\section*{Avoided crossing: what if the electronic coupling varies?}

Take two real, orthonormal diabatic states $|a\rangle$, $|b\rangle$ whose derivatives with respect to the internuclear distance $R$ vanish. With $x=R-R_c$, their energies differ by $V_a-V_b=\Delta F\,x$, where $\Delta F>0$, and $H_e(x)$ couples them. The lower and upper adiabatic states are
\begin{equation}
|1\rangle=\cos\theta\,|a\rangle-\sin\theta\,|b\rangle,\qquad
|2\rangle=\sin\theta\,|a\rangle+\cos\theta\,|b\rangle,
\end{equation}
with $\cos2\theta=-\Delta F\,x/G$, $\sin2\theta=2H_e/G$ and gap $G=(\Delta F^2x^2+4H_e^2)^{1/2}$. Writing primes for $d/dR$, the nonadiabatic coupling is $\langle1|d/dR|2\rangle=\theta'$. For reduced mass $\mu$, either state has the diagonal correction $U=(\hbar^2/2\mu)\,\theta'^2$.

\subsection*{Where the assumption enters}

\emph{Predict: does a varying $H_e$ change the numerator of $\theta'$, its denominator, or both?}

Use $2\theta'=\cos2\theta\,(\sin2\theta)'-\sin2\theta\,(\cos2\theta)'$. The terms in $G'$ cancel, leaving
\begin{equation}\label{eq:general}
\theta'=\frac{\Delta F\,(H_e-xH_e')}{\Delta F^2x^2+4H_e^2}.
\end{equation}
Assuming a constant $H_e=H_0>0$ removes $xH_e'$ above and freezes $H_e$ below:
\begin{equation}
\theta_0'=\frac{w/2}{x^2+w^2},\qquad w=\frac{2H_0}{\Delta F}.
\end{equation}
This Lorentzian has full width at half maximum $4H_0/\Delta F$, height $\Delta F/4H_0$ and area $\pi/2$.

\subsection*{Dropping it}

Keep the next Taylor term, $H_e=H_0+H_1x$, and define $\epsilon=2H_1/\Delta F$.

\emph{Predict: which changes at first order in $\epsilon$: position, width or area?}

In Eq.~\eqref{eq:general}, $H_e-xH_e'=H_0$, so the numerator is unchanged. Completing the square in the denominator gives
\begin{equation}\label{eq:shifted}
\theta'=\frac{w/2}{x^2+(w+\epsilon x)^2}
=\frac{\tilde w/2}{(x-x_0)^2+\tilde w^2},
\end{equation}
where
\begin{equation}
x_0=-\frac{\epsilon w}{1+\epsilon^2},\qquad
\tilde w=\frac{w}{1+\epsilon^2}.
\end{equation}
The coupling is again a Lorentzian. Its centre moves at first order, toward smaller $H_e$. Its width shrinks and its height grows by the factor $1+\epsilon^2$, so the peak of $U$ grows by $(1+\epsilon^2)^2$. With both linear laws extended over all $x$, the area remains $\pi/2$.

\emph{Predict: where is the first-order relative change largest?}

Expanding Eq.~\eqref{eq:shifted} gives the first correction,
\begin{equation}
\frac{\theta'}{\theta_0'}=1-\epsilon\,\frac{2wx}{x^2+w^2}+O(\epsilon^2).
\end{equation}
It vanishes at $R_c$ and is extremal at $x=\mp w$, where it equals $\pm\epsilon$. Squaring doubles it, so $U$ changes there by the fraction $\pm2\epsilon$ to first order.

\subsection*{Size in a model of N$_2$}

Model the crossing of the $b'$ and $c'\,{}^1\Sigma_u^+$ states with atomic masses of 14 amu and three assumed parameters, quoting energies as wavenumbers: $H_0$ = 1000 cm$^{-1}$, $\Delta F$ = 50000 cm$^{-1}$/\AA{} and $H_1$ = 2500 cm$^{-1}$/\AA. The following results belong to this model, for which $\epsilon$ = 0.10.

\emph{Estimate the shift and the change in peak height before reading on.}

\begin{center}
\begin{tabular}{lcc}
 & Constant $H_e$ & Linear $H_e$\\
\hline
Centre (\AA) & 0 & −0.00396\\
Full width (\AA) & 0.0800 & 0.0792\\
Peak of $\theta'$ (\AA$^{-1}$) & 12.5 & 12.6\\
Peak of $U$ (cm$^{-1}$) & 376 & 384
\end{tabular}
\end{center}

The peak of $U$ rises by 2.0\%. The flanks change more: Eq.~\eqref{eq:shifted} raises $U$ by 22.1\% at $x=-w$ and lowers it by 18.1\% at $x=w$, against the first-order estimate of 20\% for each. In this model, taking $H_e$ constant therefore misjudges $U$ more on the flanks than in its peak height, because it misplaces the centre.

How can so small a shift change the flanks so much? The plot shows $U$ against $x$ for constant $H_e$ and for linear $H_e$ with $\epsilon$ = 0.10, both with $H_0$ = 1000 cm$^{-1}$ and $\Delta F$ = 50000 cm$^{-1}$/\AA. The two peaks have almost the same height and width, but their sides are steep, so moving the centre by only 0.00396 \AA{} toward negative $x$ accounts for most of the rise at $x=-w$, from 94 to 115 cm$^{-1}$, and of the fall at $x=w$, from the same value to 77 cm$^{-1}$.

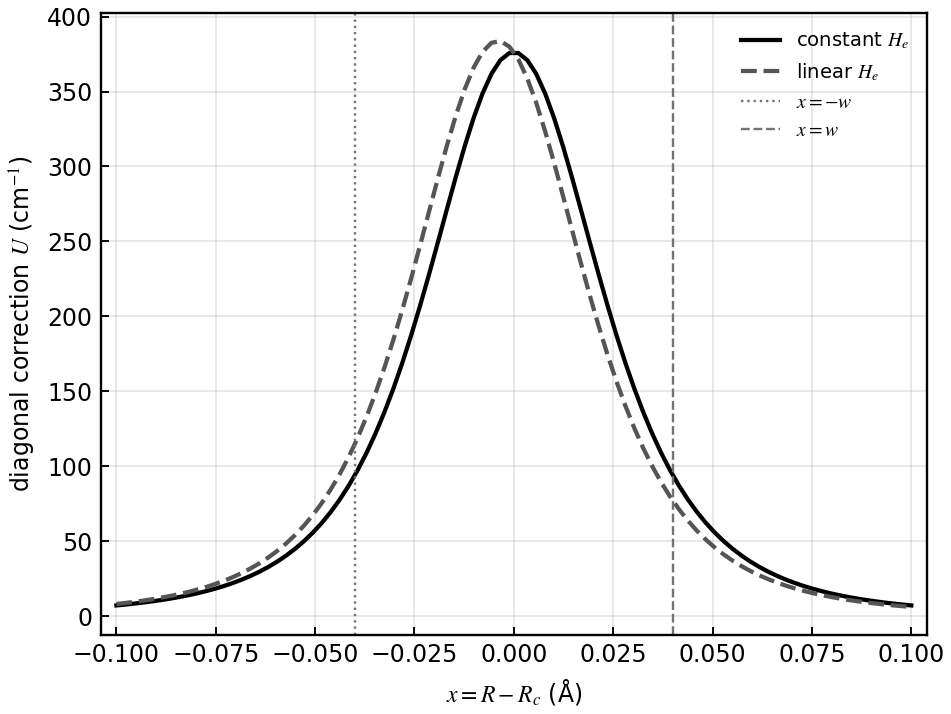

